BROWNIAN YET NON-GAUSSIAN DIFFUSION FROM A DIFFUSING DIFFUSIVITY

Model and conventions

A particle moves on a line with a diffusivity D(t) that fluctuates in time:

dx = √(2Y²) dW, D = Y², dY = −Y dt + dW′.

All quantities are dimensionless until Problem 6. W and W′ are independent standard Wiener processes, so ⟨dW²⟩ = ⟨dW′²⟩ = dt, and the equations are read in the Itô sense. The particle starts at x(0) = 0. Y(0) is drawn from the stationary law of Y and is independent of both Wiener processes. The brackets ⟨…⟩ average over Y(0), W and W′. The density of x is P(x,t), and its characteristic function is P̂(k,t) = ⟨exp(ikx)⟩ with real k. Kurtosis means ⟨x⁴⟩/⟨x²⟩², which equals 3 for a centred Gaussian; the excess is the kurtosis minus 3.

Result

With w = √(1 + 2k²),

P̂(k,t) = exp(t/2) [cosh(wt) + ½(w + 1/w) sinh(wt)]^(−1/2).

The mean square displacement is ⟨x²⟩ = t at all times. As t → 0, the scaled displacement x/√t acquires the density K₀(|z|)/π, where K₀ is the modified Bessel function of the second kind. In terms of x this leading form is K₀(|x|/√t)/(π√t), and the kurtosis tends to 9. As t → ∞, x/√t becomes a standard Gaussian variable.

The plot below shows the density of z = x/√t for z > 0 in the two limits and at t = 1 and t = 5, obtained by Fourier inversion of P̂. As t grows, the central peak flattens and the tails fall towards the Gaussian, although ⟨z²⟩ = 1 for every curve.

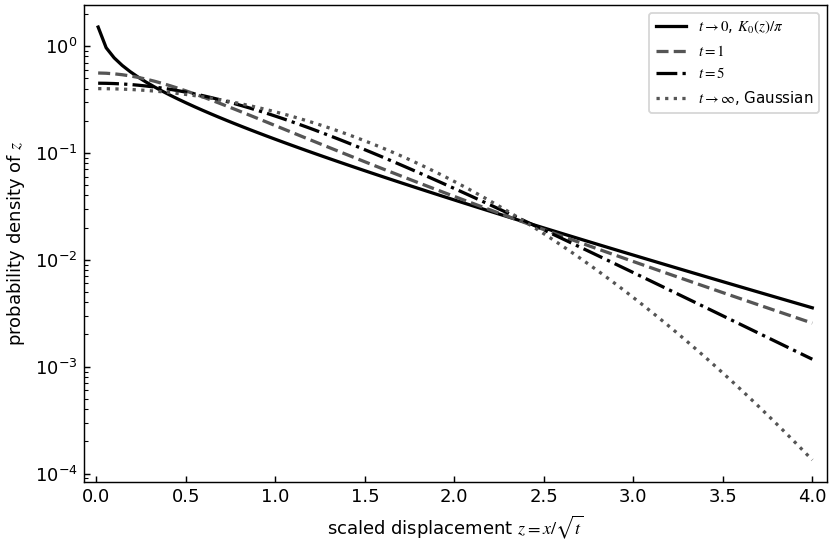

Problems 1 to 3 prove the formula for P̂, Problems 4 and 5 its two limits. Problem 6 applies the result to a model of Li⁺ in a glassy sulfide.

PROBLEM 1. The fluctuating diffusivity

Show that the stationary Y is Gaussian with mean 0 and variance ½, and that

⟨Y(s)Y(s′)⟩ = ½ exp(−|s − s′|),
⟨D⟩ = ½,
⟨D(s)D(s′)⟩ − ⟨D⟩² = ½ exp(−2|s − s′|).

Solution

The linear equation for Y has the solution

Y(t) = Y(0) exp(−t) + ∫₀ᵗ exp(−(t − s)) dW′(s).

The integral is Gaussian with mean 0 and variance

∫₀ᵗ exp(−2(t − s)) ds = ½[1 − exp(−2t)].

As t → ∞ the first term vanishes and the variance of the second tends to ½. The stationary law is therefore Gaussian with variance ½, and its density is exp(−y²)/√π. If Y(0) has this law, the variance at time t is ½exp(−2t) + ½[1 − exp(−2t)] = ½, which confirms stationarity.

For s > s′, the noise that acts after s′ is independent of Y(s′). Hence ⟨Y(s)Y(s′)⟩ = exp(−(s − s′))⟨Y(s′)²⟩ = ½exp(−(s − s′)). Exchanging the two times gives the absolute value in the claim.

The mean diffusivity is ⟨Y²⟩ = ½. For two jointly Gaussian variables of zero mean, Wick's theorem gives

⟨Y(s)²Y(s′)²⟩ = ⟨Y(s)²⟩⟨Y(s′)²⟩ + 2⟨Y(s)Y(s′)⟩².

The first term on the right is ⟨D⟩². The second is 2[½ exp(−|s − s′|)]² = ½ exp(−2|s − s′|), which is the claimed covariance. The diffusivity thus forgets its value twice as fast as Y does.

PROBLEM 2. Displacement at a given diffusivity history

Let A = ∫₀ᵗ Y(s)² ds. Show that

P̂(k,t) = ⟨exp(−k²A)⟩ and ⟨x²⟩ = t,

and that the excess kurtosis is

E(t) = 12 ∫₀¹ (1 − ρ) exp(−2ρt) dρ = 6/t − 3[1 − exp(−2t)]/t².

Show also that E falls strictly from 6 at t → 0 to 0 at t → ∞.

Solution

Fix the whole path of Y. Because W is independent of Y(0) and W′, it remains a Wiener process under this condition. The displacement is then the Wiener integral of the fixed function √2|Y(s)|. It is Gaussian with mean 0 and variance

σ² = ∫₀ᵗ 2Y(s)² ds, so that A = σ²/2.

Its conditional characteristic function is exp(−k²σ²/2) = exp(−k²A). Averaging over the paths of Y gives the first claim.

The conditional second moment is σ². With ⟨A⟩ = t⟨Y²⟩ = t/2 this yields ⟨x²⟩ = ⟨σ²⟩ = 2⟨A⟩ = t. The linear law rests on the constant mean of D; the correlations of D do not enter it.

The conditional fourth moment is 3σ⁴, and its average is ⟨x⁴⟩ = 12⟨A²⟩. Therefore

E = 12⟨A²⟩/t² − 3 = 12(⟨A²⟩ − ⟨A⟩²)/t²,

since 12⟨A⟩²/t² = 3. The variance of A is the double integral of the covariance of D. Collecting pairs of times with separation r, each of which occurs in two orders, gives

⟨A²⟩ − ⟨A⟩² = 2∫₀ᵗ (t − r)·½exp(−2r) dr = t/2 − ¼[1 − exp(−2t)].

Multiplication by 12/t² gives the closed form of E, and the substitution r = ρt gives its integral form.

For 0 < ρ < 1 the integrand (1 − ρ)exp(−2ρt) decreases strictly with t, so E does too. At t → 0 the integral tends to ½, hence E → 6 and the kurtosis tends to 9. At t → ∞ the closed form gives E → 0. At every finite time E is positive, so x is not Gaussian although its mean square grows linearly.

PROBLEM 3. The characteristic function at all times

Show that ⟨exp(−k²A)⟩ equals the expression for P̂(k,t) stated in the Result.

Solution

First start Y from a fixed value y, and define

u(y,t) = ⟨exp(−k²∫₀ᵗ Y² ds)⟩ given Y(0) = y.

The proof constructs a bounded solution of the equation

∂u/∂t = ½ ∂²u/∂y² − y ∂u/∂y − k²y²u, u(y,0) = 1,

and then shows that this solution is the required average.

Step 1: reduction to ordinary equations. Insert u = exp(−a(t)y² − b(t)). The derivatives are ∂u/∂y = −2ay u and ∂²u/∂y² = (4a²y² − 2a)u. Comparing the coefficients of y² and of y⁰ gives

a′ = k² − 2a − 2a², b′ = a, a(0) = b(0) = 0.

Here a prime on a, b or φ means d/dt.

Step 2: linearisation. Put a = φ′/(2φ) with φ(0) = 1 and φ′(0) = 0. Then a′ = φ″/(2φ) − 2a², and the equation for a becomes

φ″ + 2φ′ − 2k²φ = 0.

The exponents are −1 ± √(1 + 2k²) = −1 ± w. The initial conditions select

φ = exp(−t)[cosh(wt) + sinh(wt)/w],
φ′ = exp(−t)(w − 1/w) sinh(wt).

From b′ = φ′/(2φ) follows b = ½ ln φ, and so

u(y,t) = φ^(−1/2) exp(−a y²).

Since w ≥ 1, φ′ is not negative. Hence φ ≥ 1, a ≥ 0 and 0 < u ≤ 1.

Step 3: identification with the average. For 0 ≤ s ≤ t consider

M(s) = u(Y(s), t − s) exp(−k²∫₀ˢ Y(r)² dr).

By Itô's formula, its drift is the exponential factor times

−∂u/∂t + ½ ∂²u/∂y² − y ∂u/∂y − k²y²u,

taken at the point (Y(s), t − s). This vanishes by the equation for u. M is therefore a local martingale, and because it lies between 0 and 1 it is a martingale. Its mean at s = t equals its value at s = 0:

⟨exp(−k²∫₀ᵗ Y² dr)⟩ = u(y,t).

Step 4: average over the initial value. With the stationary density from Problem 1,

P̂ = φ^(−1/2) ∫ exp(−(1 + a)y²) dy/√π = [φ(1 + a)]^(−1/2) = [φ + φ′/2]^(−1/2),

where the integral runs over the whole line. In the last bracket the factor exp(−t) multiplies

cosh(wt) + [1/w + ½(w − 1/w)] sinh(wt) = cosh(wt) + ½(w + 1/w) sinh(wt).

Taking exp(−t) out of the power −1/2 produces exp(t/2), which completes the proof.

Two properties confirm the normalisation. At k = 0 one has w = 1, the bracket is cosh t + sinh t = exp(t), and P̂ = 1. The expansion in powers of k² begins with 1 − k²t/2, in agreement with ⟨x²⟩ = t.

PROBLEM 4. The short-time law

Show that z = x/√t has, in the limit t → 0, the characteristic function (1 + q²)^(−1/2) and the density K₀(|z|)/π. Show that this density diverges at z = 0 and that, for z > 0,

exp(−z cosh 1) ≤ K₀(z) ≤ √(π/(2z)) exp(−z).

Solution

The characteristic function of z at argument q is P̂(q/√t, t). Hold q fixed. Then

w² = 1 + 2q²/t, (wt)² = t² + 2q²t → 0.

Consequently cosh(wt) → 1 and sinh(wt)/(wt) → 1. The two remaining parts of the bracket behave as

½w sinh(wt) = ½w²t · sinh(wt)/(wt) → q²,
sinh(wt)/(2w) = ½t · sinh(wt)/(wt) → 0.

The bracket tends to 1 + q² and exp(t/2) tends to 1, so P̂ → (1 + q²)^(−1/2). This limit is continuous at q = 0. Lévy's continuity theorem then gives convergence in law.

To find the density, let N₁ and N₂ be independent standard Gaussian variables. At fixed N₁ the product N₁N₂ has the characteristic function exp(−q²N₁²/2), whose average over N₁ is (1 + q²)^(−1/2). The limiting z therefore has the law of N₁N₂. One factor represents the frozen value √2 Y, the other the Brownian displacement at that value.

The density of the product at z ≠ 0 is

(1/2π) ∫ exp(−n²/2 − z²/(2n²)) dn/|n| = (1/π) ∫₀^∞ exp(−n²/2 − z²/(2n²)) dn/n,

where the first integral runs over the whole line. Substitute n² = |z|exp(v), so that dn/n = dv/2. The exponent becomes −|z| cosh v, and

(1/2π) ∫ exp(−|z| cosh v) dv = K₀(|z|)/π,

because K₀(z) = ∫₀^∞ exp(−z cosh v) dv for z > 0.

This representation also yields the remaining claims. As z → 0 the integrand rises to 1 for every v, and the integral diverges by monotone convergence. The lower bound follows by keeping the interval 0 ≤ v ≤ 1, on which cosh v ≤ cosh 1. The upper bound follows from cosh v ≥ 1 + v²/2 and a Gaussian integral.

The limiting density thus has a sharp central peak and tails that lie between two exponentials, up to the stated power of z. Its moments are ⟨z²⟩ = 1 and ⟨z⁴⟩ = ⟨N₁⁴⟩⟨N₂⁴⟩ = 9, which agrees with the limit of the kurtosis in Problem 2.

PROBLEM 5. The long-time law and its tails

(a) Show that x/√t tends in law to a standard Gaussian variable as t → ∞.
(b) Show that at no finite t > 0 do the tails obey a Gaussian bound: there are no positive constants C and c such that the probability of |x| > b is at most C exp(−cb²) for all b > 0.

Solution

(a) Write the hyperbolic functions as exponentials. The bracket in P̂ becomes

[(w + 1)² exp(wt) − (w − 1)² exp(−wt)]/(4w),

and therefore

P̂ = exp(−(w − 1)t/2) {[(w + 1)² − (w − 1)² exp(−2wt)]/(4w)}^(−1/2).

Put k = q/√t with q fixed. Now w² − 1 = 2q²/t, so w → 1 and

(w − 1)t = 2q²/(w + 1) → q².

The expression in braces tends to 1. Hence P̂ → exp(−q²/2), the characteristic function of a standard Gaussian variable, and Lévy's theorem gives the claim.

(b) For real p, the conditional Gaussian law of Problem 2 gives ⟨exp(px)⟩ = ⟨exp(p²A)⟩. Let M = ∫₀ᵗ Y ds. The Cauchy–Schwarz inequality states M² ≤ tA, so

⟨exp(px)⟩ ≥ ⟨exp(p²M²/t)⟩.

M is Gaussian with mean 0 and variance

β = ∫₀ᵗ (t − r) exp(−r) dr = t − 1 + exp(−t) > 0.

The right-hand average is infinite when p²/t ≥ 1/(2β), that is, when p² ≥ t/(2β). A bound C exp(−cb²) on the tails would make ⟨exp(px)⟩ finite for every p. No such bound can therefore hold.

Parts (a) and (b) are compatible. Part (a) concerns displacements measured in units of √t as t grows, whereas part (b) concerns arbitrarily large displacements at a fixed time.

PROBLEM 6. Li⁺ in a glassy sulfide electrolyte film

An ion-gated memory cell is modelled with a glassy sulfide electrolyte film. Let X be the displacement of a Li⁺ ion along one direction in the film plane during a time T. The film is taken as unbounded in this direction, and no drift acts. The fluctuating local environment enters through

dX = √(2𝒟) dW, 𝒟 = 2D̄Y², dY = −Y dT/τ + dW′/√τ,

where W and W′ are now Wiener processes in the time T. The assumed mean diffusivity is D̄ = 10⁻¹² m²/s, and the assumed relaxation time of Y is τ = 10⁻⁵ s. The numbers below belong to this model.

Find (a) the share of ions that momentarily have 𝒟 < 0.1 D̄, (b) the root mean square displacement and the kurtosis at four times, (c) the probability of |X| > 20 nm after T = 10⁻⁵ s, and (d) the time at which the excess kurtosis has fallen to 0.1.

Answer

(a) The share is 0.248.

(b) The values are:

T = 1.00 × 10⁻⁶ s: displacement 1.41 nm, kurtosis 8.62
T = 1.00 × 10⁻⁵ s: displacement 4.47 nm, kurtosis 6.41
T = 1.00 × 10⁻⁴ s: displacement 14.1 nm, kurtosis 3.57
T = 0.00100 s: displacement 44.7 nm, kurtosis 3.06

(c) The probability is 0.00219. A constant diffusivity D̄ would give 7.74 × 10⁻⁶.

(d) The time is 5.95 × 10⁻⁴ s.

Solution

Scaling. Set t = T/τ and X = ℓx with ℓ = √(2D̄τ) = 4.47 nm. A Wiener increment in T is √τ times one in t. Thus dY = −Y dt + dW′, and

dX = √(4D̄τY²) dW = ℓ√(2Y²) dW,

with the increments on the right taken in t. This is the dimensionless model. In particular, ⟨𝒟⟩ = 2D̄⟨Y²⟩ = D̄ and ⟨X²⟩ = ℓ²T/τ = 2D̄T.

(a) The condition 𝒟 < gD̄ means |Y| < √(g/2). Integrating exp(−y²)/√π over this interval gives the share erf(√(g/2)), evaluated at g = 0.1.

(b) The displacement is √(2D̄T), and the kurtosis is 3 + E(T/τ) with E from Problem 2. Measuring ⟨X²⟩ alone yields the same straight line as a constant diffusivity D̄. The kurtosis separates the two cases.

(c) Let b = L/ℓ with L = 20 nm, and t = T/τ. Fourier inversion of P̂ and integration of the density from −b to b give

Prob(|X| > L) = 1 − (2/π) ∫₀^∞ P̂(k,t) sin(kb) dk/k.

The integral is evaluated up to k = K = 40. To bound the remainder, note that the expression in braces in Problem 5 is at least [(w + 1)² − (w − 1)²]/(4w) = 1. Hence P̂ ≤ exp(−(w − 1)t/2), and w ≥ √2 k gives

remainder ≤ [2√2/(πKt)] exp(t/2 − Kt/√2) = 1.9 × 10⁻¹⁴.

For a constant diffusivity D̄ the displacement is Gaussian with variance 2D̄T, and the probability is erfc(L/√(4D̄T)). The fluctuating environment raises the probability by the factor 283, while the mean square displacement is the same in both cases.

(d) Because E falls strictly from 6 to 0, the equation E(t) = 0.1 has one solution, t = 59.5. Multiplication by τ gives the time stated in the answer. In this model the ion then has a root mean square displacement of 34.5 nm.